\section*{Sublimation drying time of a deep round hole}

\textbf{Problem.} A straight contact hole of radius $r$ and depth $H$ in silicon is filled to its mouth with ice, and the mouth opens into vacuum. Show by two methods that the ice is removed in the time
\begin{equation}
t_0=\frac{\rho}{P_v}\sqrt{\frac{2\pi RT}{M}}\left[H+\frac{3H^2}{16r}\right],
\label{eq:result}
\end{equation}
and state what each method assumes. Here $\rho$ is the mass density of the solid, $P_v$ its equilibrium vapour pressure at the temperature $T$, $M$ its molar mass and $R$ the gas constant.

\textbf{Premises common to both routes.}
\begin{enumerate}
\item[(a)] The ice and the wall stay at one constant temperature $T$.
\item[(b)] The ice surface is flat and lies at a depth $z(t)$ below the mouth, with $z(0)=0$. Drying ends when $z=H$.
\item[(c)] The vapour is an ideal gas whose molecules do not collide with one another. The side wall retains nothing and re-emits each molecule at once, with the cosine law at temperature $T$. No molecule enters from outside.
\item[(d)] The sublimation coefficient is unity: each molecule that strikes the ice sticks, and the ice emits at its equilibrium rate whatever the state of the vapour above it.
\end{enumerate}
Fluxes are masses per unit area and time, and a net flux is positive towards the mouth. The mass density of the saturated vapour and the mean molecular speed are
\begin{equation}
c_v=\frac{P_vM}{RT},\qquad \bar v=\sqrt{\frac{8RT}{\pi M}} .
\label{eq:defs}
\end{equation}

\subsection*{Route 1: counting emissions}

The method is to count the emissions needed to empty the hole and to divide by the rate at which they occur.

\textbf{Step 1: rate of emission.} In equilibrium the ice emits as much as it receives, and by (d) it receives all that strikes it. The Maxwell distribution of the velocity component $u$ normal to the surface therefore gives the emitted flux
\begin{equation}
j_0=c_v\int_0^\infty u\,\sqrt{\frac{M}{2\pi RT}}\,
e^{-Mu^2/(2RT)}\,du=P_v\sqrt{\frac{M}{2\pi RT}} .
\label{eq:hk}
\end{equation}
By (d) the same flux leaves the ice during drying. With $m$ the mass of a molecule, the number of emissions per unit time is
\begin{equation}
\nu=\frac{\pi r^2 j_0}{m},
\label{eq:rate}
\end{equation}
whatever the depth of the surface.

\textbf{Step 2: emissions per escape.} An emitted molecule either leaves through the mouth or returns to the ice and sticks. This route takes as a premise that the probability of escape from the depth $z$ is
\begin{equation}
W(z)=\frac{1}{1+3z/(8r)} .
\label{eq:W}
\end{equation}
It also treats the surface as stationary during a flight and leaves the mass of the molecules in flight out of the balance. Since the molecules do not interact, the emissions are independent trials. The probability that the next escape occurs at the $k$th emission is $W(1-W)^{k-1}$, so the mean number of emissions per escape is
\begin{equation}
\sum_{k=1}^{\infty}k\,W(1-W)^{k-1}=\frac1W=1+\frac{3z}{8r}.
\label{eq:trials}
\end{equation}

\textbf{Step 3: sum over the layers.} A layer of thickness $dz$ holds $\pi r^2\rho\,dz/m$ molecules, and the surface recedes by $dz$ when that many have escaped. The mean number of emissions needed for the whole filling is
\begin{equation}
N=\frac{\pi r^2\rho}{m}\int_0^H\left(1+\frac{3z}{8r}\right)dz
=\frac{\pi r^2\rho}{m}\left[H+\frac{3H^2}{16r}\right].
\label{eq:N}
\end{equation}
Division by \eqref{eq:rate} gives the drying time
\begin{equation}
\frac{N}{\nu}=\frac{\rho}{j_0}\left[H+\frac{3H^2}{16r}\right],
\label{eq:route1}
\end{equation}
which is \eqref{eq:result} once $j_0$ is inserted from \eqref{eq:hk}.

\subsection*{Route 2: a moment of the diffusion equation}

The method is to describe the vapour by a density field and to obtain the time from a weighted integral of that field. The probability \eqref{eq:W} is not used. Let $x$ be the depth below the mouth, $c(x,t)$ the mass density of the vapour, and $c_x=\partial c/\partial x$.

\textbf{Step 1: diffusion coefficient.} An isotropic gas of density $c$ carries the flux $c\bar v/(4\pi)$ per unit solid angle through an area normal to the direction of flight. A wall that emits the flux $c\bar v/4$ with the cosine law supplies this same intensity. Consider an unbounded tube whose wall emits in this way, with $c$ linear in $x$.

Let a molecule cross the plane at depth $x$ at an angle $\theta$ to the upward axis. Let $s$ be the distance from the crossing point to the wall, measured in that plane backwards along the projected path. The molecule left the wall at the depth $x+s\cot\theta$, so the intensity in its direction is
\begin{equation}
I=\frac{\bar v}{4\pi}\left[c(x)+c_x\,s\cot\theta\right].
\label{eq:intensity}
\end{equation}
The second term is odd under $\theta\to\pi-\theta$. It contributes neither to the density nor to the flux onto the wall. Hence $c(x)$ is the vapour density, each wall element receives what it emits, and the linear profile is a steady state.

For a fixed projected direction, the chord at a distance $y$ from the axis has the length $b=2\sqrt{r^2-y^2}$, and $s$ runs from $0$ to $b$ along it. The mean over the cross-section is
\begin{equation}
\langle s\rangle=\frac{1}{\pi r^2}\int_{-r}^{r}\frac{b^2}{2}\,dy=\frac{8r}{3\pi}.
\end{equation}
The net upward flux follows from $\langle I\rangle\cos\theta$ integrated over the solid angle $2\pi\sin\theta\,d\theta$:
\begin{equation}
j=\frac{\bar v}{2}\,\langle s\rangle\,c_x\int_0^\pi\cos^2\theta\,d\theta=Dc_x,
\qquad D=\frac23\,r\bar v .
\label{eq:D}
\end{equation}
The sign is positive because $x$ points down and $j$ points up. Integration over each hemisphere separately gives the upward and downward one-way fluxes
\begin{equation}
j_\uparrow=\frac{c\bar v}{4}+\frac j2,\qquad
j_\downarrow=\frac{c\bar v}{4}-\frac j2 .
\label{eq:oneway}
\end{equation}

\textbf{Step 2: the moving-boundary problem.} The premise of this route is that \eqref{eq:D} and \eqref{eq:oneway} hold locally throughout the finite hole, including its two ends. At a moving plane, $j$ in \eqref{eq:oneway} is taken as the net flux relative to that plane. Conservation of mass gives
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad 0<x<z(t).
\label{eq:diffusion}
\end{equation}
At the mouth nothing enters, so $j_\downarrow=0$ and
\begin{equation}
c(0,t)=\ell\,c_x(0,t),\qquad \ell=\frac{2D}{\bar v}=\frac{4r}{3}.
\label{eq:mouth}
\end{equation}
At the ice surface, which moves down at the speed $\dot z$, the net flux relative to the surface equals the rate of loss of solid:
\begin{equation}
\rho\dot z=Dc_x(z,t)+c(z,t)\,\dot z .
\label{eq:stefan}
\end{equation}
By (d) the upward one-way flux there is that of the saturated vapour, $c_v\bar v/4$. Thus $c\bar v/4+\rho\dot z/2=c_v\bar v/4$, or
\begin{equation}
c(z,t)=c_v-\frac{\ell}{D}\,\rho\dot z .
\label{eq:ice}
\end{equation}

\textbf{Step 3: the moment.} Define
\begin{equation}
Q(t)=\int_0^{z(t)}(x+\ell)\,c(x,t)\,dx .
\end{equation}
Differentiate by Leibniz's rule, insert \eqref{eq:diffusion} and integrate by parts:
\begin{equation}
\dot Q=(z+\ell)\,c(z,t)\,\dot z+D\Big[(x+\ell)\,c_x-c\Big]_{x=0}^{x=z}.
\end{equation}
The term at $x=0$ vanishes by \eqref{eq:mouth}. With \eqref{eq:stefan} and then \eqref{eq:ice}, the remainder is
\begin{equation}
\dot Q=(z+\ell)\rho\dot z-Dc(z,t)=(z+2\ell)\rho\dot z-Dc_v .
\end{equation}
Integrate from the start, where $z=0$ and $Q=0$, to the drying time $t_d$, where $z=H$:
\begin{equation}
t_d=\frac{\rho}{Dc_v}\left[2\ell H+\frac{H^2}{2}\right]-\frac{Q(t_d)}{Dc_v}.
\label{eq:moment}
\end{equation}
Since $2\ell/D=4/\bar v$ and $4\ell=16r/3$, the first term is
\begin{equation}
\frac{4\rho}{c_v\bar v}\left[H+\frac{3H^2}{16r}\right].
\end{equation}
By \eqref{eq:defs}, $4/(c_v\bar v)=\sqrt{2\pi RT/M}/P_v$, so this term is $t_0$.

\textbf{Step 4: bound on the last term.} Take the vapour to be less dense than the solid, $c<\rho$. Then \eqref{eq:stefan} gives $\dot z$ the sign of $c_x(z,t)$. The vapour column starts with zero length, so by the maximum principle the extreme values of $c$ lie at its ends.

A maximum at the mouth requires $c_x\le0$ and hence $c\le0$ by \eqref{eq:mouth}; a maximum at the ice requires $c_x\ge0$ and hence $c\le c_v$ by \eqref{eq:ice}. A minimum reverses these inequalities, giving $c\ge0$ at the mouth or $c\ge c_v$ at the ice. Therefore $0\le c\le c_v$, and $0\le Q(t_d)\le c_v(\ell H+H^2/2)$. Insertion in \eqref{eq:moment} gives
\begin{equation}
\left(1-\frac{c_v}{\rho}\right)t_0<t_d\le t_0 .
\label{eq:bound}
\end{equation}
For $c_v/\rho\to0$ the drying time is \eqref{eq:result}.

\subsection*{What each route assumes}

Both routes use (a) to (d). Constant temperature keeps $P_v$, $\bar v$ and $D$ fixed during the integrations, and unit sublimation coefficient fixes both the emitted flux and the fate of a returning molecule.

\textbf{Route 1} assumes the transmission probability \eqref{eq:W}, which contains all that it needs of the wall scattering. It also assumes a quasi-steady state, with a stationary surface during each flight and no mass stored in the vapour. It needs no density field. Steps 1 to 3 hold for any other positive $W(z)$ and then give the time $(\rho/j_0)\int_0^H dz/W(z)$.

\textbf{Route 2} assumes no transmission probability and no quasi-steady state. It derives $D$ from the cosine law and bounds the effect of the stored vapour by \eqref{eq:bound}. Its own assumption is that the relations \eqref{eq:D} and \eqref{eq:oneway}, derived for a linear profile in an unbounded tube, apply up to the ends of a finite hole.

\textbf{Why the routes agree.} For $c_v/\rho\to0$ the density in Route 2 is the steady solution of \eqref{eq:diffusion} that satisfies \eqref{eq:mouth} and \eqref{eq:ice} with $\rho\dot z=Dc_x$:
\begin{equation}
c=c_v\,\frac{x+\ell}{z+2\ell},\qquad
j=\frac{Dc_v}{z+2\ell}=\frac{j_0}{1+3z/(8r)} .
\end{equation}
The local assumption of Route 2 thus produces the transmission probability assumed in Route 1.

Neither assumption follows from (c), as the limit $z\ll r$ shows. The exposed wall then has the area $2\pi rz$, and half of what it emits reaches the ice. By reciprocity of diffuse exchange, the fraction of the emission of the ice that strikes the wall is $\frac12(2\pi rz)/(\pi r^2)=z/r$. Half of this fraction returns, so the cosine law gives the transmission $1-z/(2r)$ to first order, whereas \eqref{eq:W} gives $1-3z/(8r)$. Equation \eqref{eq:result} is therefore the result of (a) to (d) together with $c_v\ll\rho$ and either \eqref{eq:W} or the local assumption of Route 2.

\subsection*{Numerical example}

Take $r=$ 25 nm, $H=$ 2000 nm, $T=$ 230 K and $m=$ 18 amu. For a model ice, assume a density of 900 kg/m$^3$, a vapour pressure of 10 Pa at this temperature and a molecular collision diameter $d$ of 0.4 nm. The following values belong to this model.

The hard-sphere mean free path in the saturated vapour, $k_BT/(\sqrt2\,\pi d^2P_v)$ with $k_B$ the Boltzmann constant, is 0.447 mm. It exceeds the depth of the hole more than a hundredfold, in keeping with (c).

In Route 1 the emitted flux is $j_0=$ 12.2 g/(m$^2$\,s). Averaged over the filling, an escape takes $1+3H/(16r)=$ 16 emissions, and \eqref{eq:route1} gives 2.35 s.

In Route 2, $\bar v=$ 520 m/s, $D=$ 8.67 mm$^2$/s and $\ell=$ 33.3 nm, and the first term of \eqref{eq:moment} gives 2.35 s. By \eqref{eq:bound}, the stored vapour shortens this time by less than the fraction $c_v/\rho$, which is 0.105 parts per million.

The term linear in $H$ contributes 0.147 s and the quadratic term 2.21 s. The two terms are equal at $H=16r/3$, here 133 nm. For $H\gg16r/3$ the drying time grows as $H^2/r$.

The sum over the layers in \eqref{eq:N} gives the two terms of $t_0$, which are plotted with their total against the depth $H$ for the model ice at $r=$ 25 nm and $T=$ 230 K. Well below the crossover at 133 nm, most emitted molecules escape and $t_0$ approaches the linear term, the time for free sublimation of a layer of thickness $H$. Well above it, most return to the ice and $t_0$ approaches the quadratic term, so the slope on the logarithmic axes rises from 1 towards 2.

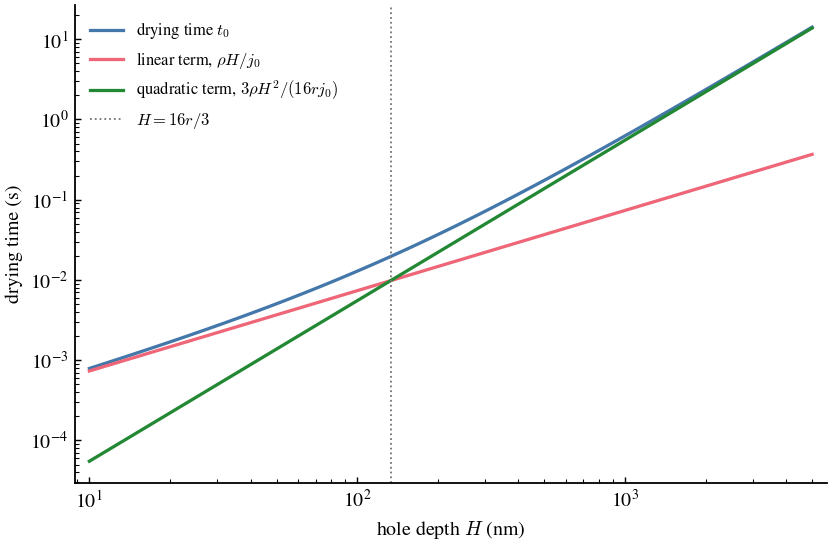

